\section*{Noise factor of the LC oscillator: limits and scaling}

\textbf{Result.} A parallel tank $R,L,C$ is sustained by a memoryless element with current $i=f(v)$ and differential negative conductance $g(v)=-df/dv\ge 0$ over the whole swing. The element's noise current has one-sided density $4kT\gamma g(t)$. For $v=A\cos\theta$ with $\theta$ advancing at $\omega_0=1/\sqrt{LC}$,
\begin{equation}
\mathcal L(\Delta\omega)=\frac{kTF}{RC^2A^2\,\Delta\omega^2},\qquad F=1+\gamma .
\label{eq:main}
\end{equation}
The shape of $f$ enters through $A$ and leaves $F$ unchanged.

\textbf{Conventions and premises.} $A$ is the peak voltage across the tank. $\mathcal L$ is the phase-noise power in one sideband per hertz, divided by the carrier power. The noise is white, classical and weak, the two sources are uncorrelated, $\Delta\omega\ll\omega_0$, and the phase is treated to leading order in $1/Q$, with $Q=\omega_0RC$.

\subsection*{Dimensional analysis}

Let the phase variance grow as $K\tau$ over a time $\tau$. The rate $K$ can depend on $kT,R,C,A,\gamma,Q$ and the shape of $f$. Since $RC$ is a time and $CA^2$ an energy,
\begin{equation}
K=\frac{1}{RC}\,\Phi\!\left(\frac{kT}{CA^2},\gamma,Q,\text{shape}\right).
\end{equation}
Weak noise makes $\Phi$ linear in its first argument, and the leading order in $1/Q$ removes the third. What remains is $K=F\,kT/(RC^2A^2)$, with $F$ a function of $\gamma$ and possibly of the shape. Dimensions cannot settle the shape; the energy balance does.

\subsection*{Why the shape drops out}

A charge $q$ injected into the tank shifts $v$ by $q/C$ and leaves the inductor current unchanged. In the plane of $A\cos\theta$ and $A\sin\theta$ this turns the phase by $\delta\theta=-q\sin\theta/(CA)$. One-sided densities are twice the two-sided ones, so
\begin{equation}
K=\frac{2kT}{C^2A^2}\left\langle\left(\frac1R+\gamma g\right)\sin^2\theta\right\rangle ,
\label{eq:K}
\end{equation}
where the brackets average over a period. In steady state the fundamental of $f$ supplies the tank loss. Integration by parts turns this balance into a statement about $g$:
\begin{equation}
\frac{A}{R}=-\frac1\pi\int_0^{2\pi}\! f(A\cos\theta)\cos\theta\,d\theta
=\frac{A}{\pi}\int_0^{2\pi}\! g\,\sin^2\theta\,d\theta .
\label{eq:balance}
\end{equation}
Hence $\langle g\sin^2\theta\rangle=1/(2R)$, the same value as $\langle\sin^2\theta\rangle/R$, and $F=1+\gamma$. Because $f(A\cos\theta)$ is even in $\theta$, its component along $\sin\theta$ vanishes. Amplitude noise therefore does not shift the frequency at this order.

\textbf{Transistor pair.} Take a cross-coupled pair with an ideal, noiseless tail source, no capacitance at the common source node, and drain currents controlled by the gate--source voltages. Let each device have transconductance $g_j$ and noise $4kT\gamma g_j$. The differential conductance is $g=g_1g_2/(g_1+g_2)$. A noise current in device 1 reaches the tank with weight $g_2/(g_1+g_2)$, and vice versa, so the total density is
\begin{equation}
4kT\gamma\,\frac{g_1g_2^2+g_2g_1^2}{(g_1+g_2)^2}=4kT\gamma g .
\end{equation}
The pair meets the noise premise at every instant of the swing.

\subsection*{Regimes and crossovers}

\textbf{Noise coefficient $\gamma$.} For $\gamma\ll1$ the tank sets the noise, with relative correction $\gamma$. For $\gamma\gg1$ the pair does, and $F=\gamma(1+1/\gamma)$. The crossover is at $\gamma=1$.

\textbf{Offset $\Delta\omega$.} A diffusing phase gives the carrier the correlation $e^{-K|\tau|/2}$, whose transform is
\begin{equation}
\mathcal L=\frac{K}{\Delta\omega^2+K^2/4}.
\label{eq:lorentz}
\end{equation}
Large offsets return \eqref{eq:main} times $1-K^2/(4\Delta\omega^2)$. Small offsets give the plateau $(4/K)(1-4\Delta\omega^2/K^2)$. The two leading laws meet at $\Delta\omega=K/2$.

\textbf{Drive $x=g_0R$.} The amplitude needs a specific shape. Assume $f=-I\tanh(g_0v/I)$, where $I$ is half the tail current. With $u=g_0A/I$ the balance reads
\begin{equation}
\frac{A}{IR}=\frac ux=\frac4\pi\int_0^{\pi/2}\tanh(u\cos\theta)\cos\theta\,d\theta .
\label{eq:amp}
\end{equation}
For small $u$ the right side is $u-u^3/4+u^5/12$. For large $u$ it is $4/\pi-\pi/(6u^2)$, the deficit arising near the voltage zeros. Solving for $A$,
\begin{align}
\frac{A}{IR}&\simeq 2\sqrt{x-1}\left[1-\tfrac56(x-1)\right], & x&\to1^+,\\
\frac{A}{IR}&\simeq \frac4\pi\left[1-\frac{\pi^4}{384\,x^2}\right], & x&\to\infty .
\end{align}
The leading laws cross at $x=1+4/\pi^2$, which is 1.41. Near threshold $\mathcal L$ grows as $1/(x-1)$, with the weak-noise limit taken before $x\to1$. Under hard switching
\begin{equation}
\mathcal L\simeq\frac{\pi^2kT(1+\gamma)}{16\,I^2R^3C^2\Delta\omega^2}\left[1+\frac{\pi^4}{192\,x^2}\right].
\end{equation}

The scaled amplitude $A/(IR)$ from \eqref{eq:amp}, which for the tanh characteristic depends on the drive $x$ alone, is plotted with the leading laws $2\sqrt{x-1}$ and $4/\pi$, each drawn on its own side of their crossing. The full solution lies below both laws, and the gap is widest at the crossing.

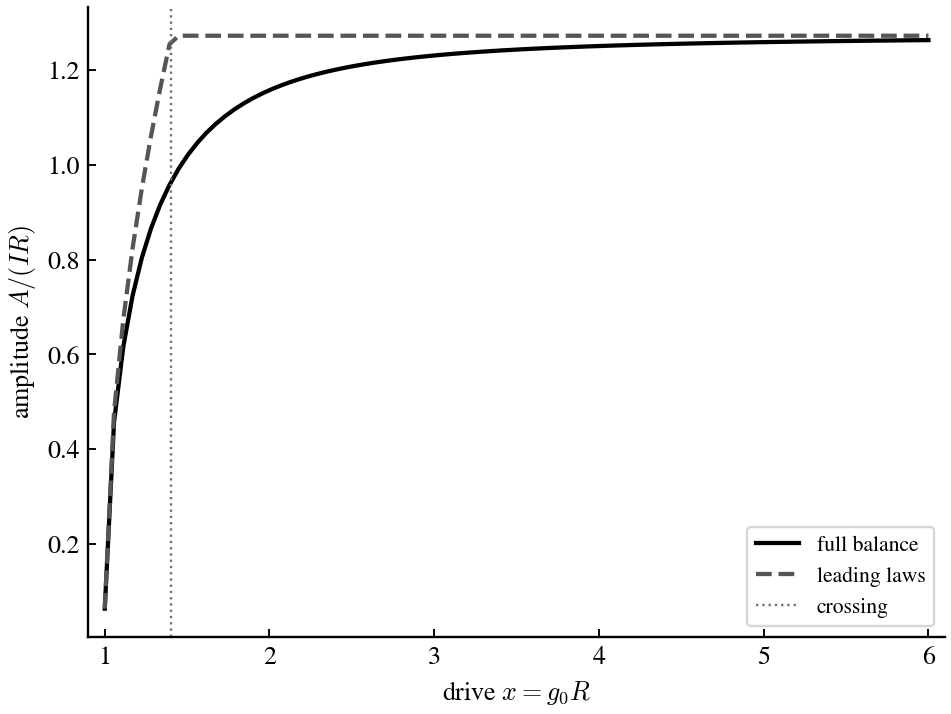

\textbf{Quality factor.} A square-wave current drives a third-harmonic voltage of relative size
\begin{equation}
\frac{V_3}{A}=\frac{1}{3\sqrt{1+(8Q/3)^2}}\;\to\;\frac{1}{8Q}\qquad(Q\to\infty).
\end{equation}
For small $Q$ the ratio tends to $1/3$ and the near-sinusoidal premise is lost. The two limits meet at $Q=3/8$.

\textbf{Added positive conductance.} Put a second memoryless element with slope $g_p(v)\ge0$ and noise $4kT\gamma_pg_p$ in parallel, and define $G_p=2\langle g_p\sin^2\theta\rangle$. The balance now demands $2\langle g\sin^2\theta\rangle=1/R+G_p$, so
\begin{equation}
F=1+\gamma+(\gamma+\gamma_p)RG_p .
\label{eq:loss}
\end{equation}
The added term equals the original one at $RG_p=(1+\gamma)/(\gamma+\gamma_p)$.

\textbf{Sign of $g$.} For $f=-g_0v+g_3v^3$ with $g_3>0$, the balance gives $A^2=4(g_0-1/R)/(3g_3)$. At the crest $g=4/R-3g_0$, so the premise $g\ge0$ holds for $1<g_0R\le4/3$.

\subsection*{Scaling summary}

\begin{tabular}{lll}
Varied & Held fixed & $\mathcal L$ scales as\\ \hline
$T$ & $R,C,A,\gamma,\Delta\omega$ & $T$\\
$R$ & $T,C,A,\gamma,\Delta\omega$ & $R^{-1}$\\
$R$, hard switching & $T,C,I,\gamma,\Delta\omega$ & $R^{-3}$\\
$C$ & $T,R,A,\gamma,\Delta\omega$ & $C^{-2}$\\
$C$ & $T,Q,\omega_0,A,\gamma,\Delta\omega$ & $C^{-1}$\\
$I$ & $T,R,C,g_0,\gamma,\Delta\omega$ & $I^{-2}$
\end{tabular}

\subsection*{Numbers for a model FinFET pair}

The temperature is 300 K. The assumed parameters are $\gamma=$ 1.5, $R=$ 300 $\Omega$, $C=$ 0.5 pF, $\omega_0/2\pi=$ 10 GHz, $I=$ 1 mA and $g_0=$ 10 mA/V, with the tanh characteristic. All results below belong to this model.

\begin{tabular}{ll}
Quantity & Value\\ \hline
$Q$ & 9.42\\
Drive $x$ & 3\\
Amplitude $A$ from \eqref{eq:amp} & 0.369 V\\
Hard-switching limit $4IR/\pi$ & 0.382 V\\
Noise factor $F$ & 2.50 (3.98 dB)\\
Share of the pair, $\gamma/(1+\gamma)$ & 60 \%\\
Diffusion rate $K$ & 1010 s$^{-1}$\\
Offset crossover $K/4\pi$ & 80.5 Hz\\
$\mathcal L$ at 1 MHz offset & -105.9 dBc/Hz\\
Rms timing error after 1000 ns & 0.506 ps\\
$1/(8Q)$ & 1.33 \%
\end{tabular}

The timing error is $\sqrt{K\tau}/\omega_0$, measured against an ideal clock of frequency $\omega_0$. The chosen offset lies more than a thousand times above the crossover, so \eqref{eq:main} applies. The pair contributes more noise than the tank because $\gamma>1$.

If an added conductance with assumed $RG_p=$ 0.2 and $\gamma_p=$ 1 is present, \eqref{eq:loss} gives $F=$ 3. At unchanged $A$ this raises $\mathcal L$ by 0.792 dB.